\section*{Spin--orbit integrals from two singlet--triplet couplings}

\subsection*{The problem}

Take a planar model of silylene, SiH$_2$, in the $yz$ plane with its twofold axis along $z$. Three real orthonormal orbitals matter: an inactive $a_1$ orbital $b$, an active $a_1$ orbital $n$, and an active $b_1$ orbital $x$ that is odd under reflection in the molecular plane. All other occupied orbitals are doubly occupied, common to all states and orthogonal to these three.

Two singlets share the orbitals $b,n,x$:
\begin{equation}
S_0=\cos\omega\,N-\sin\omega\,X,\qquad S_1=\sin\omega\,N+\cos\omega\,X ,
\end{equation}
with $N=a^\dagger_{n\alpha}a^\dagger_{n\beta}|b^2\rangle$ and $X=a^\dagger_{x\alpha}a^\dagger_{x\beta}|b^2\rangle$. The triplet has its own orbitals, which span the same space:
\begin{equation}
\tilde b=\cos\theta\,b+\sin\theta\,n,\qquad \tilde n=-\sin\theta\,b+\cos\theta\,n,\qquad \tilde x=x .
\end{equation}
Spin is quantised along $y$, and the triplet component with $M=0$ is
\begin{equation}
T=\tfrac{1}{\sqrt2}\left(a^\dagger_{\tilde n\alpha}a^\dagger_{\tilde x\beta}-a^\dagger_{\tilde x\alpha}a^\dagger_{\tilde n\beta}\right)|\tilde b^2\rangle .
\end{equation}
The spin--orbit operator is an effective one-electron operator. By symmetry its $y$ component alone links $a_1$ with $b_1$ orbitals, so we use $H=\sum_j h(j)\,s_y(j)/\hbar$. Here $h$ is Hermitian and purely imaginary in real orbitals:
\begin{equation}
\langle n|h|x\rangle=-\mathrm i\lambda_n,\qquad \langle b|h|x\rangle=-\mathrm i\lambda_b .
\end{equation}
Energies are quoted as wavenumbers, that is, divided by $hc$.

The following output was made for this exercise and rounded as data are. Both angles lie between $0$ and $\pi/2$, and $V_k=\mathrm{Im}\,\langle S_k|H|T\rangle$.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Rounding step\\ \hline
$V_0$ & 41.9 cm$^{-1}$ & 0.1 cm$^{-1}$\\
$V_1$ & 79.9 cm$^{-1}$ & 0.1 cm$^{-1}$\\
$g=\sin\omega$ & 0.253 & 0.001\\
$q=\sin\theta=\langle n|\tilde b\rangle$ & 0.204 & 0.001
\end{tabular}
\end{center}

Find $\lambda_n$ and $\lambda_b$ with their uncertainties. The obstacle is that $S_k$ and $T$ are written in different orbitals. Malmqvist's sequential transformation removes it.

\subsection*{One orbital at a time}

Let old orbitals be expressed in new ones by $\varphi_k=\sum_r\chi_r t_{rk}$. To re-express a CI vector, replace every $a^\dagger_{ks}$ by $\sum_r t_{rk}a^\dagger_{rs}$, where $s$ is the spin. The operators act on coefficient vectors and obey $\{a_{ks},a^\dagger_{rs'}\}=\delta_{kr}\delta_{ss'}$, whatever the overlaps of the $\chi_r$.

If only orbital $k$ changes, with new column $m_k$, the replacement for spin $s$ is
\begin{equation}
G_{ks}=1+\sum_r\left(m_{rk}-\delta_{rk}\right)a^\dagger_{rs}a_{ks}.
\end{equation}
On a determinant without $ks$ it gives the determinant back. On one with $ks$, the $-\delta_{rk}$ term cancels the 1, and the rest puts $\sum_r m_{rk}a^\dagger_{rs}$ in place of $a^\dagger_{ks}$. A spatial orbital needs $G_{k\alpha}G_{k\beta}$.

Let $M_k$ be the unit matrix with column $k$ replaced by $m_k$. We want $t=M_m\cdots M_2M_1$, with $M_1$ acting first. Let $e_j$ be the unit columns and $t_j$ the columns of $t$. The product $P_k=M_m\cdots M_{k+1}$ leaves $e_1,\dots,e_k$ alone and sends $e_j$ to $t_j$ for $j>k$. Hence
\begin{equation}
P_k=(e_1,\dots,e_k,t_{k+1},\dots,t_m),\qquad m_k=P_k^{-1}t_k .
\end{equation}
This works for an invertible $t$ whose trailing principal minors are nonzero. If $t$ is upper triangular, $t_k$ has no component beyond $k$, so $m_k=t_k$.

In that triangular case electrons move only to earlier orbitals. Order them as inactive, RAS1, RAS2, RAS3. Moves into filled inactive spin orbitals vanish, the number of RAS1 holes cannot rise, and neither can the number of RAS3 electrons. A RAS space is therefore closed, and so is a CAS space, which has a single active block.

\subsection*{Biorthonormal orbitals}

Let $A$ label the singlet orbitals and $B$ the triplet ones, with overlap matrix $S=\langle\varphi^A|\varphi^B\rangle$. If its leading principal minors are nonzero, $S=LU$ with $L$ unit lower and $U$ upper triangular. Then
\begin{equation}
\chi^A=\varphi^A(L^{-1})^\dagger,\qquad \chi^B=\varphi^BU^{-1},\qquad \langle\chi^A|\chi^B\rangle=L^{-1}SU^{-1}=1 .
\end{equation}
The CI vectors change with $t^A=L^\dagger$ and $t^B=U$, both upper triangular. Determinants over $\chi^A$ and $\chi^B$ are biorthonormal, so the Slater--Condon rules hold with integrals $\langle\chi^A_r|h|\chi^B_k\rangle$.

In the order $b,n,x$ our model has
\begin{equation}
L=\begin{pmatrix}1&0&0\\ \tan\theta&1&0\\0&0&1\end{pmatrix},\qquad
U=\begin{pmatrix}\cos\theta&-\sin\theta&0\\0&1/\cos\theta&0\\0&0&1\end{pmatrix}.
\end{equation}
Because $b$ is full, the off-diagonal elements of $t^A$ and $t^B$ drop out. The singlet coefficients stay as they are. The triplet vector is multiplied by $\cos^2\theta\,(1/\cos\theta)=\cos\theta$. The orbitals we need are
\begin{equation}
\chi^A_n=n-\tan\theta\,b,\qquad \chi^B_n=n,\qquad \chi^A_x=\chi^B_x=x .
\end{equation}

For the $M=0$ triplet the Slater--Condon rules give $-h_{nx}/\sqrt2$ with $N$ and $+h_{xn}/\sqrt2$ with $X$. Here $h_{nx}=-\mathrm i(\lambda_n-\lambda_b\tan\theta)$ and $h_{xn}=\mathrm i\lambda_n$. Including the factor $\cos\theta$,
\begin{equation}
\langle N|H|T\rangle=\frac{\mathrm i F_N}{\sqrt2},\quad \langle X|H|T\rangle=\frac{\mathrm i F_X}{\sqrt2},\quad
F_N=\lambda_n\cos\theta-\lambda_b\sin\theta,\quad F_X=\lambda_n\cos\theta .
\end{equation}

\subsection*{Inversion}

The couplings are $V_0=(F_N\cos\omega-F_X\sin\omega)/\sqrt2$ and $V_1=(F_N\sin\omega+F_X\cos\omega)/\sqrt2$. Undo this rotation:
\begin{equation}
F_N=\sqrt2\,(V_0\cos\omega+V_1\sin\omega),\qquad F_X=\sqrt2\,(V_1\cos\omega-V_0\sin\omega).
\end{equation}
The data give $F_N=$ 85.92 cm$^{-1}$ and $F_X=$ 94.33 cm$^{-1}$. The parameters follow from
\begin{equation}
\lambda_n=\frac{F_X}{\sqrt{1-q^2}},\qquad \lambda_b=\frac{F_X-F_N}{q}.
\end{equation}

\subsection*{How the rounding errors carry through}

Treat rounding errors as independent and uniform over one step $\delta$. Their variance is $\delta^2/12$, so $u=\delta/\sqrt{12}$. From $\partial F_N/\partial\omega=F_X$, $\partial F_X/\partial\omega=-F_N$ and $d\omega=dg/\cos\omega$, the derivatives are
\begin{equation}
\begin{aligned}
\frac{\partial\lambda_n}{\partial V_0}&=-\frac{\sqrt2\,g}{\cos\theta}, &
\frac{\partial\lambda_b}{\partial V_0}&=-\frac{\sqrt2\,(\cos\omega+g)}{q},\\
\frac{\partial\lambda_n}{\partial V_1}&=\frac{\sqrt2\cos\omega}{\cos\theta}, &
\frac{\partial\lambda_b}{\partial V_1}&=\frac{\sqrt2\,(\cos\omega-g)}{q},\\
\frac{\partial\lambda_n}{\partial g}&=-\frac{F_N}{\cos\omega\cos\theta}, &
\frac{\partial\lambda_b}{\partial g}&=-\frac{F_N+F_X}{q\cos\omega},\\
\frac{\partial\lambda_n}{\partial q}&=\frac{\lambda_n q}{1-q^2}, &
\frac{\partial\lambda_b}{\partial q}&=-\frac{\lambda_b}{q}.
\end{aligned}
\end{equation}
To first order, with $d_j$ running over the four data,
\begin{equation}
u^2(\lambda)=\sum_j\left(\frac{\partial\lambda}{\partial d_j}\right)^2u_j^2,\qquad
\mathrm{cov}(\lambda_n,\lambda_b)=\sum_j\frac{\partial\lambda_n}{\partial d_j}\frac{\partial\lambda_b}{\partial d_j}\,u_j^2 .
\end{equation}
The separate contributions $|\partial\lambda/\partial d_j|\,u_j$, in cm$^{-1}$, are:

\begin{center}
\begin{tabular}{lll}
Source & in $\lambda_n$ & in $\lambda_b$\\ \hline
$V_0$ & 0.011 & 0.24\\
$V_1$ & 0.040 & 0.14\\
$g$ & 0.026 & 0.26\\
$q$ & 0.0059 & 0.058
\end{tabular}
\end{center}

\subsection*{Result}

With one standard uncertainty,
\begin{itemize}
\item $\lambda_n=$ 96.35 $\pm$ 0.05 cm$^{-1}$,
\item $\lambda_b=$ 41.24 $\pm$ 0.39 cm$^{-1}$,
\item correlation coefficient 0.77.
\end{itemize}
Put back into the expressions for $V_0$ and $V_1$, these parameters return the data.

The larger uncertainty of $\lambda_b$ comes from the division by $q$: this parameter enters the couplings through $\lambda_b\sin\theta$ alone, and at $\theta=0$ they carry no information about it. Carry the correlation along whenever you use both parameters together.

The uncertainty of $\lambda_b$ climbs steeply towards small $q$, while that of $\lambda_n$ changes little over the range shown. Both standard uncertainties are plotted against $q$ on a logarithmic scale, with $V_0=$ 41.9 cm$^{-1}$, $V_1=$ 79.9 cm$^{-1}$, $g=$ 0.253 and the rounding steps held fixed, so that $\lambda_n$ and $\lambda_b$ are recalculated at each $q$. The vertical line marks the value of $q$ in the data.

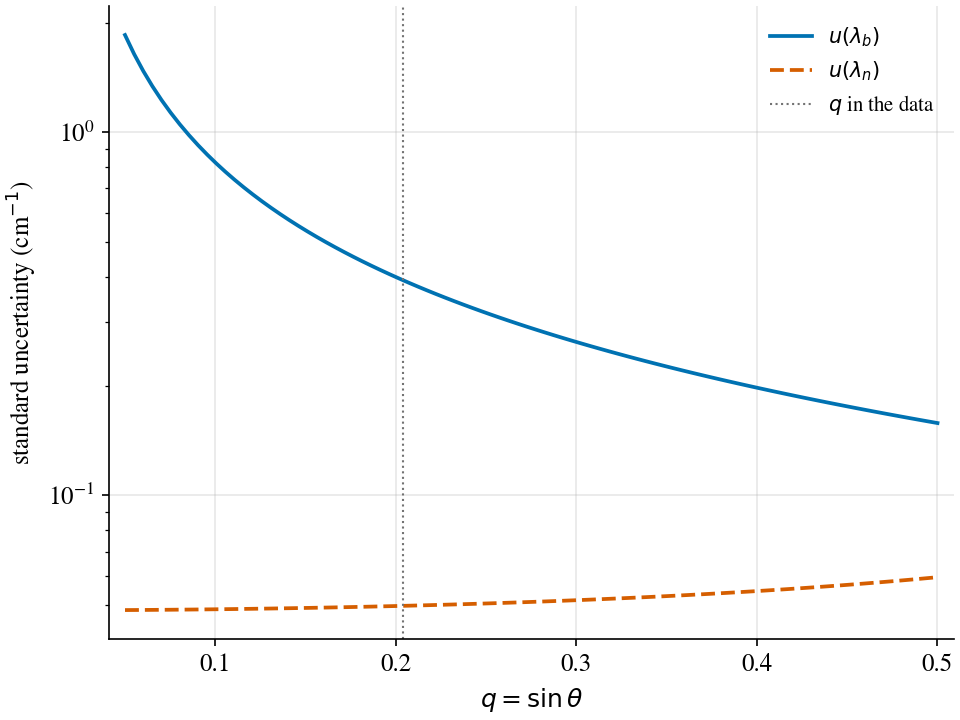

A model with $\theta=0$ or $\lambda_b=0$ would require $F_N=F_X$. The data give $F_X-F_N=$ 8.41 $\pm$ 0.08 cm$^{-1}$, which excludes that equality within the stated rounding errors.